Dear colleague,

Six pulses take your atom and cavity from their ground state to an equal superposition of zero and three photons. I set out this Law–Eberly sequence as a problem and derive the rule that fixes each pulse.

## Problem

A two-level atom with states $|g\rangle$ and $|e\rangle$ couples to one cavity mode with annihilation operator $a$. I take the system to be undamped, put the mode and a classical drive on resonance with the atom, and make the rotating-wave approximation. With $\sigma_+=|e\rangle\langle g|$ and $\sigma_-=\sigma_+^\dagger$, you can switch on either of the interaction-picture Hamiltonians

$$H_C=\frac{i\hbar\Omega}{2}\left(e^{i\phi}\sigma_+-e^{-i\phi}\sigma_-\right),\qquad H_Q=i\hbar g_0\left(e^{-i\theta}a^\dagger\sigma_--e^{i\theta}a\,\sigma_+\right).$$

The first is the classical drive and the second is the Jaynes–Cummings coupling. You choose the phases $\phi$ and $\theta$ for each pulse. The pulses are rectangular and do not overlap, and between them the Hamiltonian is zero. The assumed parameters of this model are $\Omega/2\pi$ = 50 MHz and $g_0/2\pi$ = 20 MHz. The initial state is $|g,0\rangle$, where the second label is the photon number.

**(a)** Show that $N$ pairs of pulses suffice to prepare any normalized state $\sum_{n=0}^{N}c_n|g,n\rangle$, up to an overall phase.

**(b)** For the target

$$|\psi_\chi\rangle=\frac{|g,0\rangle+e^{i\chi}|g,3\rangle}{\sqrt2}$$

with $\chi=0$, find the pulse durations and the probability $P_e$ of finding the atom excited after each pulse.

**(c)** Find a choice of phases that gives $\chi$ = 90°.

**(d)** Find the fidelity if you keep these durations while the true coupling is $(1+\epsilon)g_0$, with $\epsilon$ = 0.05.

## Solution

### Each pulse is a set of rotations

I write the state as $\sum_n\left(G_n|g,n\rangle+E_n|e,n\rangle\right)$. The drive couples $|g,n\rangle$ to $|e,n\rangle$ with a strength independent of $n$. The Jaynes–Cummings term couples $|e,n-1\rangle$ to $|g,n\rangle$ with a strength proportional to $\langle n|a^\dagger|n-1\rangle=\sqrt n$, and it annihilates $|g,0\rangle$.

In each two-state block the propagator $e^{-iHt/\hbar}$ has the form $e^{\xi K}$ with a real angle $\xi$ and $K^2=-1$, so it equals $\cos\xi+K\sin\xi$. A classical pulse $C$ of duration $t$, with $\alpha=\Omega t/2$, therefore acts as

$$\begin{aligned}G_n&\to G_n\cos\alpha-e^{-i\phi}E_n\sin\alpha,\\ E_n&\to E_n\cos\alpha+e^{i\phi}G_n\sin\alpha.\end{aligned}\tag{1}$$

A Jaynes–Cummings pulse $Q$ of duration $\tau$, with $\beta=g_0\tau$, leaves $G_0$ unchanged and acts for $n\ge1$ as

$$\begin{aligned}G_n&\to G_n\cos(\beta\sqrt n)+e^{-i\theta}E_{n-1}\sin(\beta\sqrt n),\\ E_{n-1}&\to E_{n-1}\cos(\beta\sqrt n)-e^{i\theta}G_n\sin(\beta\sqrt n).\end{aligned}\tag{2}$$

The inverses $C^\dagger$ and $Q^\dagger$ follow by reversing the signs of $\alpha$ and $\beta$.

### (a) Running the target backwards

Define the excitation number $M=a^\dagger a+|e\rangle\langle e|$, and suppose that the state has no component with $M>k$. Its components with $M=k$ are $|g,k\rangle$ and $|e,k-1\rangle$.

First I apply an inverse pulse $Q_k^\dagger$ that moves the amplitude of $|g,k\rangle$ wholly into $|e,k-1\rangle$. By (2), the new $G_k$ vanishes if

$$\tan(\beta_k\sqrt k)=e^{i\theta_k}\,\frac{G_k}{E_{k-1}}.\tag{3}$$

Since $Q_k^\dagger$ conserves $M$, the state now contains at most $k-1$ photons.

Next I apply an inverse pulse $C_k^\dagger$ that empties $|e,k-1\rangle$ into $|g,k-1\rangle$. By (1), this requires

$$\tan\alpha_k=e^{-i\phi_k}\,\frac{E_{k-1}}{G_{k-1}},\tag{4}$$

with the amplitudes taken after $Q_k^\dagger$. This pulse conserves the photon number, so it cannot refill $|g,k\rangle$, and no component with $M>k-1$ remains.

Both conditions can be met for any amplitudes, because the phases can be chosen to make the right-hand sides real. If the numerator vanishes, the pulse is omitted; otherwise a vanishing denominator calls for a rotation by $\pi/2$.

Repeating the two steps for $k=N,\dots,1$ leaves a state with $M=0$, which is $|g,0\rangle$ times a phase factor $e^{i\gamma}$. Inverting the product gives

$$\sum_{n=0}^{N}c_n|g,n\rangle=e^{i\gamma}\,Q_NC_N\cdots Q_1C_1|g,0\rangle.\tag{5}$$

You therefore apply $C_1$ first and $Q_N$ last.

### (b) The six pulses

For $\chi=0$ the amplitudes start real, and with $\theta_k=\phi_k=0$ they stay real. Conditions (3) and (4) then have solutions with rotation angles between $0$ and $\pi$. I omit the common factor $1/\sqrt2$ from the states below, so the starting point is $|g,0\rangle+|g,3\rangle$.

**Step $k=3$.** Since $E_2=0$, condition (3) gives $\beta_3=\pi/(2\sqrt3)$, and the state becomes $|g,0\rangle+|e,2\rangle$. Since now $G_2=0$, condition (4) gives $\alpha_3=\pi/2$, and the state becomes

$$-|e,0\rangle+|g,2\rangle.$$

**Step $k=2$.** Since $E_1=0$, we need $\beta_2=\pi/(2\sqrt2)$. The same pulse rotates the block $n=1$ through the angle $\beta_2$. With $u=\cos\beta_2$ = 0.4440 and $v=\sin\beta_2$ = 0.8960, the state becomes

$$-u|e,0\rangle+v|g,1\rangle+|e,1\rangle.$$

Condition (4) reads $\tan\alpha_2=1/v$. With $r=\sqrt{1+v^2}$ = 1.343, we have $\cos\alpha_2=v/r$ and $\sin\alpha_2=1/r$, and the state becomes

$$-\frac ur|g,0\rangle-\frac{uv}{r}|e,0\rangle+r|g,1\rangle.$$

**Step $k=1$.** The ratio in (3) is negative, so $\beta_1=\pi-\arctan[r^2/(uv)]$. The state becomes

$$-\frac ur|g,0\rangle+w|e,0\rangle,\qquad w=\sqrt{r^2+\frac{u^2v^2}{r^2}}=\sqrt{2-\frac{u^2}{r^2}},$$

with $w$ = 1.375. Condition (4) gives $\alpha_1=\pi-\arctan(wr/u)$. The resulting state is $\sqrt2\,|g,0\rangle$, so $\gamma=0$ in (5).

**Durations.** The angular frequencies are $\Omega$ = 0.3142 rad/ns and $g_0$ = 0.1257 rad/ns. The first pair of pulses lasts

$t_1=2\alpha_1/\Omega$ = 2 × 1.807 rad / (0.3142 rad/ns) = 11.50 ns,

$\tau_1=\beta_1/g_0$ = 1.788 rad / (0.1257 rad/ns) = 14.23 ns.

The table lists all six pulses in the order in which you apply them. The probabilities $P_e=\sum_n|E_n|^2$ come from the states above, read in reverse order with the factor $1/\sqrt2$ restored.

| Pulse | $\alpha_k$ or $\beta_k$ (rad) | Duration (ns) | $P_e$ after the pulse |
|---|---|---|---|
| $C_1$ | 1.807 | 11.50 | $w^2/2$ = 0.945 |
| $Q_1$ | 1.788 | 14.23 | $u^2v^2/(2r^2)$ = 0.044 |
| $C_2$ | 0.840 | 5.35 | $(1+u^2)/2$ = 0.599 |
| $Q_2$ | 1.111 | 8.84 | 1/2 |
| $C_3$ | 1.571 | 10.00 | 1/2 |
| $Q_3$ | 0.907 | 7.22 | 0 |

Without gaps, the sequence takes **57.1 ns** in this model and leaves the atom in $|g\rangle$, unentangled from the field.

### (c) Setting the relative phase

Consider the unitary operator $R=e^{i\delta M}$. It leaves $|g,0\rangle$ unchanged and commutes with $H_Q$. Because $R\sigma_\pm R^\dagger=e^{\pm i\delta}\sigma_\pm$, it shifts the phase in $H_C$ from $\phi$ to $\phi+\delta$.

Applying $R$ to (5) shows that the same durations, with every drive phase set to $\delta$, produce $R|\psi_0\rangle=|\psi_{3\delta}\rangle$. One choice is therefore

$$\phi_1=\phi_2=\phi_3=\chi/3,\qquad\theta_1=\theta_2=\theta_3=0.$$

For $\chi$ = 90° the common drive phase is **30°**. Since $R$ is diagonal in the basis $|g,n\rangle$, $|e,n\rangle$, the probabilities in the table hold for every $\chi$.

### (d) A miscalibrated coupling

I define the fidelity as $\mathcal F=|\langle\psi_\chi|\psi_{\rm f}\rangle|^2$, where $|\psi_{\rm f}\rangle$ is the prepared state. The operator $R$ rotates the target and the prepared state alike, so it suffices to take $\chi=0$.

The Jaynes–Cummings angles are now $b_k=(1+\epsilon)\beta_k$. After $C_1$, $Q_1$ and $C_2$, equations (1) and (2) give

$$\begin{aligned}E_0&=\cos\alpha_1\sin\alpha_2+\sin\alpha_1\cos b_1\cos\alpha_2,\\ G_1&=\sin\alpha_1\sin b_1\cos\alpha_2,\\ E_1&=\sin\alpha_1\sin b_1\sin\alpha_2.\end{aligned}$$

Their values are $E_0$ = -0.3700, $G_1$ = 0.6186 and $E_1$ = 0.6904.

The pulse $Q_2$ leaves the amplitude $E_0\cos b_2-G_1\sin b_2$ in $|e,0\rangle$ and puts $E_1\sin(\sqrt2\,b_2)$ into $|g,2\rangle$. Then $C_3$ sends $|e,0\rangle$ to $-|g,0\rangle$ and $|g,2\rangle$ to $|e,2\rangle$. Finally $Q_3$ transfers $|e,2\rangle$ to $|g,3\rangle$ with the factor $\sin(\sqrt3\,b_3)$. Since $\sqrt2\,b_2=\sqrt3\,b_3=(1+\epsilon)\pi/2$, the final amplitudes of $|g,0\rangle$ and $|g,3\rangle$ are

$$G_0^{\rm f}=G_1\sin b_2-E_0\cos b_2,\qquad G_3^{\rm f}=E_1\cos^2\frac{\pi\epsilon}{2}.$$

For $\epsilon$ = 0.05 they are $G_0^{\rm f}$ = 0.7143 and $G_3^{\rm f}$ = 0.6861, so your six pulses prepare the target with the fidelity $\mathcal F=(G_0^{\rm f}+G_3^{\rm f})^2/2$ = **0.981**.

The fidelity has a rounded maximum of 1 at $\epsilon=0$, so a small coupling error of either sign costs you fidelity only in second order. I plot it against $\epsilon$, with the six durations held at their values in the table, together with the final probabilities $(G_0^{\rm f})^2$ of $|g,0\rangle$ and $(G_3^{\rm f})^2$ of $|g,3\rangle$. These leave their target value 1/2 already in first order, but in opposite directions: a slightly stronger coupling favors zero photons and a slightly weaker one favors three.

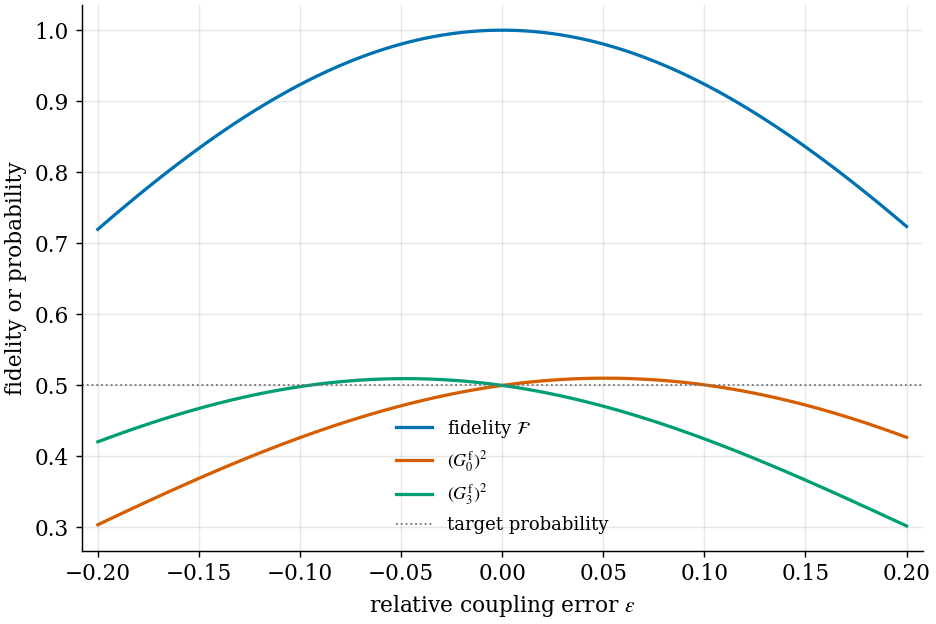

